Unitarity and reciprocity from the Wronskian: a biased Si/SiO₂/Al barrier

PROBLEM

An electron crosses a model Si/SiO₂/Al stack along the normal x, with zero transverse momentum. Each layer has one parabolic band with band edge U(x) and effective mass m(x). The envelope function ψ obeys

−(ħ²/2) d/dx[(1/m) dψ/dx] + U(x)ψ = Eψ,   (1)

with ψ and (1/m) dψ/dx continuous at the interfaces. Both electrodes are taken to be field-free, the energy zero is the Si conduction-band edge, and e > 0 is the elementary charge. The regions are

Si, x < 0:  U = U₁ = 0,  m = m₁
oxide, 0 < x < d:  U = U₀ − eV_ox x/d,  m = m_ox
Al, x > d:  U = U₂,  m = m₂

The oxide thickness is d = 1.2 nm, the voltage across the oxide is V_ox = 1.0 V, and the electron energy is E = 0.10 eV.

The assumed parameters of the model are the barrier height U₀ = 3.0 eV, the masses m₁ = 0.2 mₑ, m_ox = 0.5 mₑ and m₂ = 1.0 mₑ (mₑ is the free-electron mass), the oxide electron affinity χ = 1.0 eV, and the metal's Fermi energy ε_F = 12 eV, measured from its band bottom. The work function of Al(100) is Φ = 4.31 eV (compiled value, Tran 2019). Assume that the vacuum levels align at x = d, so that the oxide band edge there lies Φ − χ above the metal's Fermi level. All numerical results belong to this model.

(a) Let U(x) be any real local potential and m(x) any positive mass, both bounded, piecewise continuous and constant outside 0 < x < d. For E above both U₁ and U₂, derive the relations between the amplitudes for incidence from the left and from the right.

(b) Calculate these amplitudes for the stack and check the relations.

(c) Find the squared ratio of transmitted to incident wave amplitude for each direction, without flux normalisation.

(d) Show that r/t, the ratio of reflection to transmission amplitude, is purely imaginary for a mirror-symmetric structure. Does setting V_ox = 0 make it so for this stack?

(e) Find the reflection probability for U₂ < E < U₁.

SOLUTION

At each "Predict", write down your answer before reading on.

Step 1. A quantity that does not depend on x

Let a prime on ψ mean d/dx and an asterisk complex conjugation. Define u = (ħ/m)ψ′, which has the unit of ψ times a velocity. Equation (1) becomes

ψ′ = (m/ħ)u,   u′ = (2/ħ)(U − E)ψ,   (2)

with ψ and u both continuous. For two solutions f and g at the same energy, define the mass-weighted Wronskian

W[f, g] = f u_g − u_f g.

Predict: how does W change across the sloping barrier and across the jumps in U and m?

Differentiating and using (2) gives

W′ = (m/ħ)(u_f u_g − u_f u_g) + (2/ħ)(U − E)(fg − fg) = 0.

At an interface all four factors in W are continuous. Hence W has the same value in the Si, in the oxide and in the Al.

Because U, m and E are real, ψ* solves (1) whenever ψ does. The probability current j = Im(ψ*u) = W[ψ*, ψ]/(2i) is therefore one such constant.

Step 2. Flux-normalised waves

In electrode n = 1, 2 the wave number and the velocity are

kₙ = √[2mₙ(E − Uₙ)]/ħ,   vₙ = ħkₙ/mₙ,

both real and positive under the premise of (a). With the time factor exp(−iEτ/ħ), where τ is time, exp(ikx) moves to the right. In either electrode write

ψ = [α exp(ikξ) + β exp(−ikξ)]/√v,
u = i√v [α exp(ikξ) − β exp(−ikξ)].   (3)

Here ξ = x on the left and ξ = x − d on the right, so each phase is measured from the adjacent face of the oxide.

Predict: which products of coefficients survive when two waves of this form are put into W?

The terms in exp(±2ikξ) cancel, and so does v:

W[f, g]/(2i) = β_f α_g − α_f β_g.   (4)

Conjugation turns the pair (α, β) into (β*, α*). Thus j = |α|² − |β|², and each squared coefficient measures a flux. The state ψ_L incident from the left, the state ψ_R incident from the right and the conjugate of ψ_L have these pairs (α, β):

ψ_L:  left (1, r_L),  right (t_L, 0)
ψ_R:  left (0, t_R),  right (r_R, 1)
ψ_L*:  left (r_L*, 1),  right (0, t_L*)

The reflection and transmission probabilities for either direction are R = |r|² and T = |t|².

Step 3. Three Wronskians, part (a)

Predict: which two of these three solutions would you pair to compare t_L with t_R?

Pair ψ_L with ψ_R. Equation (4) gives −t_R on the left and −t_L on the right, so

t_L = t_R ≡ t.   (5)

This is reciprocity, and it holds for the phase as well as the modulus.

Next pair ψ_L* with ψ_L. Equation (4) gives 1 − |r_L|² on the left and |t|² on the right, so

|r_L|² + |t|² = 1.   (6)

Predict: the remaining pairing is ψ_L* with ψ_R. Will it make r_R equal to r_L?

It gives −r_L* t on the left and t* r_R on the right. We may divide by t*: if t were zero, ψ_L and its u would vanish at x = d, and uniqueness for the linear system (2) would make ψ_L vanish everywhere, contradicting its incident wave. Therefore

r_R = −r_L* t/t*.   (7)

Since |t/t*| = 1, the two reflection amplitudes have equal moduli, and R and T are the same from both sides at a given total energy E. Their phases can differ. For nonzero reflection, (7) ties the phases θ_L, θ_R and θ_t of r_L, r_R and t together:

θ_L + θ_R − 2θ_t = π (mod 2π).   (8)

The scattering matrix, which takes incoming to outgoing coefficients, has columns (r_L, t) and (t, r_R). By (5) it is symmetric. By (6) and (7) its columns are normalised and orthogonal, so it is unitary.

Step 4. Amplitudes from a transfer matrix

At each face of the oxide define P = √v ψ and Q = u/√v, with the velocity of the adjacent electrode. By (3), P = α + β and Q = i(α − β). Because (2) is linear with real coefficients, the values at x = 0 (index 1) and x = d (index 2) are related by

P₂ = AP₁ + BQ₁,   Q₂ = CP₁ + DQ₁,   (9)

with real, dimensionless A, B, C and D.

Predict: what does the constancy of W require of these four numbers?

At either face W[f, g] = P_f Q_g − Q_f P_g, and the map (9) multiplies this combination by its determinant. Hence AD − BC = 1, and the inverse map is P₁ = DP₂ − BQ₂, Q₁ = −CP₂ + AQ₂.

For ψ_L we have (P₂, Q₂) = (t, it), and the inverse map gives

1 + r_L = (D − iB)t,   1 − r_L = (A + iC)t.

For ψ_R we have (P₁, Q₁) = (t, −it), and (9) gives

1 + r_R = (A − iB)t,   1 − r_R = (D + iC)t.

Add and subtract the equations of each pair. With N = A + D + i(C − B),

t = 2/N,
r_L = [D − A − i(B + C)]/N,
r_R = [A − D − i(B + C)]/N.   (10)

Step 5. The trapezoid

Let F = eV_ox/d be the force on the electron in the oxide.

Predict: which length can be built from ħ, m_ox and F, and what equation results when x is scaled by it?

Define

ℓ = [ħ²/(2m_ox F)]^(1/3),   z = (U₀ − E − Fx)/(Fℓ),   w = ħ/(m_ox ℓ).

Then (1) becomes Airy's equation d²ψ/dz² = zψ. Since dz/dx = −1/ℓ, its solution is

ψ = c₁Ai(z) + c₂Bi(z),   u = −w[c₁Ai′(z) + c₂Bi′(z)],

where a prime on an Airy function means d/dz. Let the subscripts 0 and d denote values at x = 0 and x = d. The identity Ai Bi′ − Ai′ Bi = 1/π gives

c₁ = π[Bi′₀ ψ(0) + Bi₀ u(0)/w],
c₂ = −π[Ai′₀ ψ(0) + Ai₀ u(0)/w].

Evaluating ψ and u at x = d and comparing with (9) yields

A = π√(v₂/v₁) (Ai_d Bi′₀ − Bi_d Ai′₀),
B = π[√(v₁v₂)/w] (Ai_d Bi₀ − Bi_d Ai₀),
C = π[w/√(v₁v₂)] (Bi′_d Ai′₀ − Ai′_d Bi′₀),
D = π√(v₁/v₂) (Bi′_d Ai₀ − Ai′_d Bi₀).   (11)

Step 6. Numbers, part (b)

The band bottom of the metal lies at

U₂ = U₀ − eV_ox − (Φ − χ) − ε_F = −13.31 eV,

so E exceeds both U₁ and U₂. With ħ²/(2mₑ) = 0.03810 eV nm²,

k₁ = √[0.2 × 0.10 eV/(0.03810 eV nm²)] = 0.7245 nm⁻¹,
k₂ = √[1.0 × 13.41 eV/(0.03810 eV nm²)] = 18.76 nm⁻¹,
v₁ = 4.194 × 10⁵ m/s,   v₂ = 2.172 × 10⁶ m/s.

In the oxide F = 0.8333 eV/nm, so

ℓ = [0.03810 eV nm²/(0.5 × 0.8333 eV/nm)]^(1/3) = 0.4505 nm,
w = 5.139 × 10⁵ m/s,   Fℓ = 0.3754 eV.

The end points are z₀ = 7.7245 and z_d = 5.0608. Both are positive, so the electron is below the barrier throughout the oxide. The Airy functions there are

Ai₀ = 1.025 × 10⁻⁷,   Ai′₀ = −2.880 × 10⁻⁷,
Bi₀ = 5.590 × 10⁵,   Bi′₀ = 1.535 × 10⁶,
Ai_d = 9.425 × 10⁻⁵,   Ai′_d = −2.165 × 10⁻⁴,
Bi_d = 751.6,   Bi′_d = 1651.

The velocity units cancel in (11), leaving

A = 1034.3,   B = 307.38,   C = 562.09,   D = 167.04.

Predict: the field pushes electrons towards the Al. Is T larger for an electron arriving from the Si than for one arriving from the Al at the same E?

It is not, by (5). For both directions, (10) gives

T = 4/[(A + D)² + (C − B)²] = 2.65 × 10⁻⁶.

The reflection probability, calculated separately from the unrounded entries, is

R = [(A − D)² + (B + C)²]/[(A + D)² + (C − B)²] = 0.999997348.

Thus 1 − R = 2.65 × 10⁻⁶, which equals T as (6) requires. The phases, taken between −π and π, are

θ_L = -2.5639 rad,   θ_R = -0.9956 rad,   θ_t = -0.2089 rad.

The two reflection phases differ, yet θ_L + θ_R − 2θ_t = -3.1416 rad, which is −π and satisfies (8).

Step 7. Amplitudes without flux normalisation, part (c)

Predict: is the ratio q of transmitted to incident wave amplitude in ψ also the same in both directions?

The factors 1/√v in (3) give q_L = t√(v₁/v₂) and q_R = t√(v₂/v₁). Numerically,

|q_L|² = 5.12 × 10⁻⁷,   |q_R|² = 1.37 × 10⁻⁵.

These differ by the factor (v₂/v₁)² = 26.8. They are ratios of probability densities. Multiplying each by the outgoing velocity over the incoming velocity turns it into the same flux ratio T.

The energy E is varied in the plot of |q_L|², |q_R|² and T, with d = 1.2 nm, V_ox = 1.0 V and the model parameters held fixed. On the logarithmic scale the single curve T lies midway between the other two, because |q_L|² = Tv₁/v₂ and |q_R|² = Tv₂/v₁. Towards the Si band edge v₁ goes to zero and the two density ratios move apart, although the flux transmission remains the same in both directions.

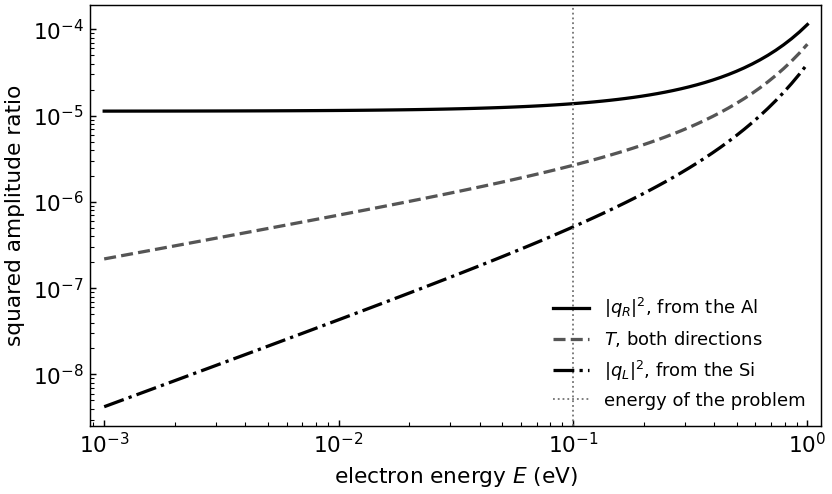

Step 8. Mirror symmetry, part (d)

Suppose that U(d − x) = U(x) and m(d − x) = m(x) for all x, so that the structure is even about the centre of the barrier and k₁ = k₂ = k.

Predict: what does reflection about the centre do to ψ_L, and what does (7) then say?

The function ψ_L(d − x) is a solution with the pairs (0, t) on the left and (r_L, 1) on the right. It is therefore ψ_R, and r_R = r_L ≡ r. Dividing (7) by t gives

r/t = −(r/t)*,   (12)

so r/t is purely imaginary. Measuring all phases from the centre multiplies both r and t by exp(−ikd) and leaves their ratio unchanged.

Predict: at V_ox = 0 the barrier top is flat. Does (12) now hold for the Si/SiO₂/Al stack?

For the flat barrier put κ = √[2m_ox(U₀ − E)]/ħ = 6.169 nm⁻¹ and s = ħκ/m_ox = 1.428 × 10⁶ m/s. The solution of (2) is ψ(x) = ψ(0) cosh κx + [u(0)/s] sinh κx, which gives

A = √(v₂/v₁) cosh κd,   B = [√(v₁v₂)/s] sinh κd,
C = [s/√(v₁v₂)] sinh κd,   D = √(v₁/v₂) cosh κd.

By (10), Re(r_L/t) = (D − A)/2, which vanishes here if and only if v₁ = v₂. Removing the oxide voltage raises U₂ to −12.31 eV and gives v₂ = 2.089 × 10⁶ m/s, so Re(r_L/t) = −732. A flat barrier between these unequal electrodes does not satisfy (12).

Now keep V_ox = 0 and replace the Al by a second electrode identical to the model Si. Then v₂ = v₁ and A = D, and with κd = 7.403,

r/t = −(i/2)(v₁/s + s/v₁) sinh κd = −1520 i.

Equation (6) then gives T = 1/(1 + |r/t|²) = 4.34 × 10⁻⁷ for this symmetric structure.

Step 9. One electrode without travelling waves, part (e)

Return to the biased stack and take U₂ < E < U₁.

Predict: what current can flow on the Si side?

The bounded solution there is a constant times exp(γx), with real γ = √[2m₁(U₁ − E)]/ħ. Then u/ψ is real and j = 0, so no flux is transmitted. In the Al the pair (r_R, 1) carries j = |r_R|² − 1. The constancy of W equates the two currents, so R = |r_R|² = 1: an electron arriving from the Al in this energy range is totally reflected.